# How do I get the real-frequency GW self-energy from the spectral weight of W − v?

I have the screened interaction on the real frequency axis, as a spectral weight of $W-v$, and I want the finite-temperature GW self-energy from it. Supposedly $\operatorname{Im}\Sigma^R$ is a convolution of this weight with Fermi and Bose factors, and the real part is a Hilbert transform.

How does that follow from the Matsubara expression? Where does the Bose function come from, why may I replace $i\omega_j$ by $\omega+i0$, and what happens to exchange? Could someone work it through for doped graphene near the Dirac point?

---

## Answer

Writing $W-v$ as a superposition of single-boson propagators reduces the frequency sum to one that can be done by residues. The result has a unique analytic continuation, and its boundary value on the real axis gives both formulas you ask about.

### 1. Premises and conventions

**(a) Equilibrium.** The temperature is $T>0$ and $\beta=1/k_BT$. Frequencies are written as energies, and electron energies are measured from the chemical potential $\mu$. The Matsubara frequencies are $\omega_j=(2j+1)\pi/\beta$ and $\nu_l=2\pi l/\beta$, and

$$f(\xi)=\frac1{e^{\beta\xi}+1},\qquad n_B(\nu)=\frac1{e^{\beta\nu}-1}.$$

**(b) GW with sharp levels.** The Green's function is diagonal in orthonormal orbitals $\varphi_m$ with real energies $\xi_m$, so that $G_m(i\omega_j)=1/(i\omega_j-\xi_m)$. Write $f_m=f(\xi_m)$. The diagonal element of the self-energy in orbital $n$ is

$$\Sigma_n(i\omega_j)=-\frac1\beta\sum_l\sum_m e^{i(\omega_j-\nu_l)0^+}\,G_m(i\omega_j-i\nu_l)\,W_{nm}(i\nu_l),\tag{1}$$

where $m$ runs over orbitals with the same spin as $n$, and

$$W_{nm}(z)=\iint d\mathbf r\,d\mathbf r'\,\rho_{nm}^*(\mathbf r)\,W(\mathbf r,\mathbf r';z)\,\rho_{nm}(\mathbf r'),\qquad \rho_{nm}=\varphi_m^*\varphi_n .$$

The matrix element $v_{nm}$ of the bare interaction is defined in the same way.

**(c) Spectral form of the interaction.** The part $W^c=W-v$ is even in frequency and has the representation

$$W^c_{nm}(z)=\int_0^\infty d\nu\,B_{nm}(\nu)\,D_\nu(z),\qquad D_\nu(z)=\frac1{z-\nu}-\frac1{z+\nu},\tag{2}$$

with $B_{nm}\ge0$. It holds off the real axis and at $\nu_0=0$. This normalisation means $B_{nm}(\nu)=-\operatorname{Im}W^c_{nm}(\nu+i0)/\pi$ for $\nu>0$. Both $\sum_m f_m v_{nm}$ and

$$M_n=\sum_m\int_0^\infty d\nu\,B_{nm}(\nu)\,[1+2n_B(\nu)]\tag{3}$$

are taken to be finite.

**(d) Retarded function.** $\Sigma^R_n(\omega)$ is the value at $z=\omega+i0$ of a function that equals (1) at every $i\omega_j$ with $j\ge0$, is analytic in the upper half-plane, and is bounded for $\operatorname{Im}z\ge c$ for each $c>0$.

### 2. Split off exchange

Insert $W=v+W^c$ in (1). The bare part does not depend on $\nu_l$, so its frequency sum is the occupation number, $\beta^{-1}\sum_j e^{i\omega_j0^+}G_m(i\omega_j)=f_m$. Hence

$$\Sigma_n=\Sigma_{x,n}+\Sigma_{c,n},\qquad \Sigma_{x,n}=-\sum_m f_m\,v_{nm}.\tag{4}$$

The exchange term is real and independent of frequency.

In the remainder we want to sum over $l$ before summing over $m$ and integrating over $\nu$. A fermionic frequency has magnitude at least $\pi/\beta$, so $|G_m|\le\beta/\pi$. The partial-fraction expansion of the hyperbolic cotangent gives

$$\frac1\beta\sum_l|D_\nu(i\nu_l)|=\frac1\beta\sum_l\frac{2\nu}{\nu_l^2+\nu^2}=\coth\frac{\beta\nu}2=1+2n_B(\nu).$$

The sum of the absolute values of all terms is therefore at most $\beta M_n/\pi$. We may drop the convergence factor and, by Fubini's theorem, reorder:

$$\Sigma_{c,n}(i\omega_j)=\sum_m\int_0^\infty d\nu\,B_{nm}(\nu)\,S(\xi_m,\nu),\qquad S(\xi,\nu)=-\frac1\beta\sum_l\frac{D_\nu(i\nu_l)}{i\omega_j-i\nu_l-\xi}.\tag{5}$$

### 3. Do the frequency sum

Let $h(z)=D_\nu(z)/(i\omega_j-\xi-z)$. The function $n_B(z)$ has simple poles at $z=i\nu_l$ with residue $1/\beta$, so the residues of $n_Bh$ at those points add up to $-S$. This is how the Bose function enters.

On the circles $|z|=(2L+1)\pi/\beta$, with $L$ an integer, $n_B$ is uniformly bounded while $h$ falls as $|z|^{-3}$. The contour integral of $n_Bh$ vanishes as $L\to\infty$, so all residues sum to zero. Thus $S$ equals the sum of the residues at the three poles of $h$.

- At $z=\nu$ the residue is $n_B(\nu)/(i\omega_j-\xi-\nu)$.
- At $z=-\nu$ the identity $n_B(-\nu)=-1-n_B(\nu)$ gives $[1+n_B(\nu)]/(i\omega_j-\xi+\nu)$.
- At $z=i\omega_j-\xi$ the residue is $-n_B(i\omega_j-\xi)\,D_\nu(i\omega_j-\xi)$. Since $e^{i\beta\omega_j}=-1$, we have $n_B(i\omega_j-\xi)=-[1-f(\xi)]$, and the residue becomes $[1-f(\xi)]\,D_\nu(i\omega_j-\xi)$.

Collecting equal denominators,

$$S(\xi,\nu)=\frac{1-f(\xi)+n_B(\nu)}{i\omega_j-\xi-\nu}+\frac{f(\xi)+n_B(\nu)}{i\omega_j-\xi+\nu}.\tag{6}$$

### 4. Continue to complex frequency

Gather the poles of (6), weighted as in (5), into one density:

$$\begin{aligned}\Gamma_n(\omega)=\sum_m\int_0^\infty d\nu\,B_{nm}(\nu)\Big\{&[1-f_m+n_B(\nu)]\,\delta(\omega-\xi_m-\nu)\\ +\,&[f_m+n_B(\nu)]\,\delta(\omega-\xi_m+\nu)\Big\}.\end{aligned}\tag{7}$$

Both brackets are positive and they add up to $1+2n_B$. Therefore

$$\Gamma_n\ge0,\qquad\int_{-\infty}^\infty\Gamma_n(\omega)\,d\omega=M_n.\tag{8}$$

Now define

$$\Sigma_{c,n}(z)=\int_{-\infty}^\infty\frac{\Gamma_n(\omega')}{z-\omega'}\,d\omega'.\tag{9}$$

At $z=i\omega_j$ this reproduces (5) and (6). By (8) it is analytic off the real axis and bounded by $M_n/|\operatorname{Im}z|$, so $\Sigma_{x,n}+\Sigma_{c,n}(z)$ meets premise (d).

It is the one function that does. The difference of two candidates is bounded and analytic in the upper half-plane of $\zeta=\beta z-i\pi/2$, and vanishes at $\zeta_j=i\pi(2j+\tfrac12)$. By Blaschke's theorem, the zeros of such a function obey

$$\sum_j\frac{\operatorname{Im}\zeta_j}{1+|\zeta_j|^2}<\infty$$

unless it vanishes identically. Here the terms fall as $1/j$ and the sum diverges, so the difference is zero.

This is also why $e^{i\beta\omega_j}=-1$ must be used before continuing. Keeping $n_B(z-\xi)$ in $S$ would leave poles at $z=\xi+i\nu_l$ in the upper half-plane.

### 5. Go to the real axis

Put $z=\omega+i0$ in (9) and use the Sokhotski–Plemelj formula $1/(x+i0)=\mathrm P(1/x)-i\pi\delta(x)$. Since exchange is real,

$$\boxed{\operatorname{Im}\Sigma^R_n(\omega)=-\pi\,\Gamma_n(\omega)}\tag{10}$$

with $\Gamma_n$ given by (7), and

$$\boxed{\operatorname{Re}\Sigma^R_{c,n}(\omega)=\mathrm P\!\int_{-\infty}^\infty\frac{\Gamma_n(\omega')}{\omega-\omega'}\,d\omega'=\frac1\pi\,\mathrm P\!\int_{-\infty}^\infty\frac{\operatorname{Im}\Sigma^R_n(\omega')}{\omega'-\omega}\,d\omega'.}\tag{11}$$

Under premises (a)–(d) these hold as distributions, and pointwise wherever $\Gamma_n$ is Hölder continuous. The method is thus to build $\Gamma_n$ from $B_{nm}$, transform it with (11), and add the constant (4), which the imaginary part does not determine.

The thermal factors can be read as scattering probabilities through the identities

$$1-f_m+n_B=(1-f_m)(1+n_B)+f_m\,n_B,$$

$$f_m+n_B=(1-f_m)\,n_B+f_m\,(1+n_B).$$

In each line the first product takes an electron from energy $\omega$ into an empty orbital $m$, by emitting a boson in the first line and absorbing one in the second. The second product is the reverse process. On the support of the corresponding delta function, the ratio of the second product to the first is $e^{-\beta\omega}$ in both lines, which is detailed balance.

### 6. Illustration: the Dirac-point state of doped graphene

**Model.** Take bands $s\hbar v_Fk$ with $s=\pm1$, an assumed velocity $v_F$ = 10⁶ m/s, and a chemical potential $\mu$ = 200 meV above the Dirac point at $T$ = 300 K. With $k_F=\mu/\hbar v_F$, the cone is cut off at an assumed wave number $k_c$ with $k_c/k_F$ = 2. The interaction conserves spin and valley and is $v_q=e^2/(2\varepsilon_0\kappa q)$ in SI units, with an assumed background permittivity $\kappa$ = 2.5. Screening is assumed to be that of one undamped plasmon:

$$W(q,z)=\frac{v_q}{1-\Omega_q^2/z^2},\qquad\Omega_q^2=\frac{e^2\mu\,q}{2\pi\varepsilon_0\kappa}.\tag{12}$$

All numbers below belong to this model.

**Spectral weight.** Subtracting $v_q$ gives

$$W^c=\frac{v_q\Omega_q^2}{z^2-\Omega_q^2}=\tfrac12v_q\Omega_q\,D_{\Omega_q}(z),$$

which has the form (2). The squared overlap of Dirac spinors in bands $s$ and $s'$, with angle $\theta$ between their wave vectors, is $(1+ss'\cos\theta)/2$. Let $n$ be a state with $k\to0$ and drop its index. The intermediate state then has wave number $q$, and the overlap averages to $1/2$ over angle.

Introduce

$$\alpha_g=\frac{e^2}{4\pi\varepsilon_0\kappa\hbar v_F},\quad a=\sqrt{2\alpha_g},\quad y=\sqrt{q/k_F},\quad u=\frac E\mu,$$

where $E=\omega+\mu$ is the energy measured from the Dirac point. Here $\alpha_g$ = 0.875, $a$ = 1.32, and the cutoff is $y_c=\sqrt{k_c/k_F}$ = 1.41, so $1<a<y_c$. In these variables $\xi_m=\mu(sy^2-1)$ and $\Omega_q=\mu ay$, and the sum over intermediate states becomes

$$\sum_m\int d\nu\,B_{nm}\;\to\;\sum_s\int\frac{q\,dq}{2\pi}\,\frac12\,\frac{v_q\Omega_q}2=\frac{a^3\mu^2}4\sum_s\int_0^{y_c}y^2\,dy .$$

**Imaginary part.** Because $f+n_B(\nu)=-[1-f+n_B(-\nu)]$, the second term of (7) is the absolute value of the first taken at negative $y$. The two combine into

$$\Gamma=\frac{a^3\mu}4\sum_s\int_{-y_c}^{y_c}dy\,N_s(y)\,\delta(u-sy^2-ay),\tag{13}$$

$$N_s(y)=y^2\,\big|1-f\big(\mu(sy^2-1)\big)+n_B(\mu ay)\big|.$$

The argument of the delta function vanishes at $y_{s\pm}=s(-a\pm d_s)/2$, where $d_s=\sqrt{a^2+4su}$, and its slope there has magnitude $d_s$. So

$$\Gamma=\frac{a^3\mu}4\sum_{s,\pm}\frac{N_s(y_{s\pm})}{d_s},\tag{14}$$

summed over the real roots with $|y_{s\pm}|<y_c$.

**Real part.** Inserting (13) in (11) gives

$$\operatorname{Re}\Sigma_c^R=\frac{a^3\mu}4\sum_s\mathrm P\!\int_{-y_c}^{y_c}\frac{N_s(y)\,dy}{u-sy^2-ay}.\tag{15}$$

For a band without real roots this is an ordinary integral. Otherwise the reciprocal of the denominator is $[1/(y-y_{s-})-1/(y-y_{s+})]/d_s$, and each pole $r$ is removed by subtraction:

$$\mathrm P\!\int_{-y_c}^{y_c}\frac{N_s(y)}{y-r}\,dy=\int_{-y_c}^{y_c}\frac{N_s(y)-N_s(r)}{y-r}\,dy+N_s(r)\ln\left|\frac{y_c-r}{y_c+r}\right|.$$

Equations (10), (14) and (15) give:

| $E$ (meV) | $-\operatorname{Im}\Sigma^R$ (meV) | $\operatorname{Re}\Sigma^R_c$ (meV) |
|---:|---:|---:|
| −200 | 44.0 | −6.18 |
| −100 | 18.5 | −347 |
| −60 | 249 | 415 |
| 0 | 1.45 | 139 |
| 200 | 0.358 | 27.3 |
| 600 | 134 | −7.67 |

The full real part follows by adding the exchange constant (4), which is $-\alpha_g\mu\sum_s\int_0^{y_c}y\,f\big(\mu(sy^2-1)\big)\,dy$ = −263 meV.

**The threshold.** The two conduction-band roots merge at $y=-a/2$ when $u=u_*=-a^2/4$, that is, at $E$ = −87.5 meV. There $d_+=2\sqrt{u-u_*}$ vanishes, and the denominator in (15) is $u-u_*-(y+a/2)^2$. With $A=a^3\mu N_+(-a/2)/4$, the leading singularities are

$$-\operatorname{Im}\Sigma^R\simeq\frac{\pi A}{\sqrt{u-u_*}}\quad(u\downarrow u_*),\qquad\operatorname{Re}\Sigma_c^R\simeq-\frac{\pi A}{\sqrt{u_*-u}}\quad(u\uparrow u_*).$$

The row at −100 meV, below the threshold, has the most negative real part in the table. The row at −60 meV, above it, has the largest damping.

**The thermal window.** As $T\to0$, $N_+$ survives for $-1<y<0$ and for $y>1$, and $N_-$ survives for $y<0$. Since $a>1$, these ranges map to $u<0$ or $u>1+a$. The zero-temperature damping therefore vanishes from the Dirac point up to $E$ = 465 meV, and the entries for $-\operatorname{Im}\Sigma^R$ at 0 and 200 meV are due to thermal occupation.

The plot below shows the damping from (10) and (14) against temperature for five of the tabulated energies, with $\mu$ = 200 meV, the cutoff and the interaction (12) held fixed. At $E$ = 0 and 200 meV it falls by orders of magnitude on cooling, as the Fermi and Bose factors in $N_s$ die out. At the three energies outside the window, where the damping survives as $T\to0$, it changes little.

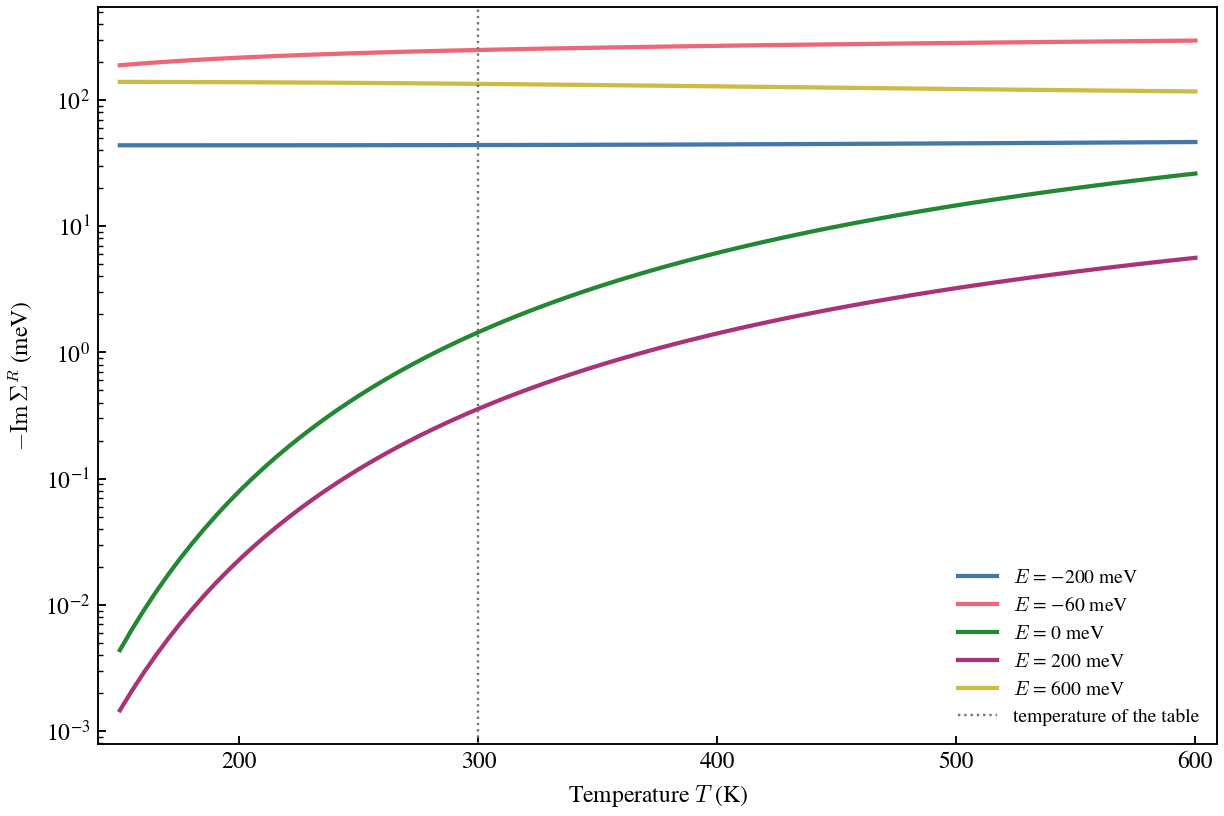

**Two checks.** Integrating (14) over energy gives 1.097 $\mu^2$, and evaluating (3) directly gives 1.097 $\mu^2$, as the sum rule (8) requires.

The second check returns to the Matsubara axis. Inserting (14) in (9) at $z=i\pi/\beta$ gives $\Sigma_c$ = (26.0 − 20.2 $i$) meV. Summing (1) term by term with the $W^c$ of this model, for $|l|$ up to 40 and without using (6), gives (26.0 − 20.2 $i$) meV.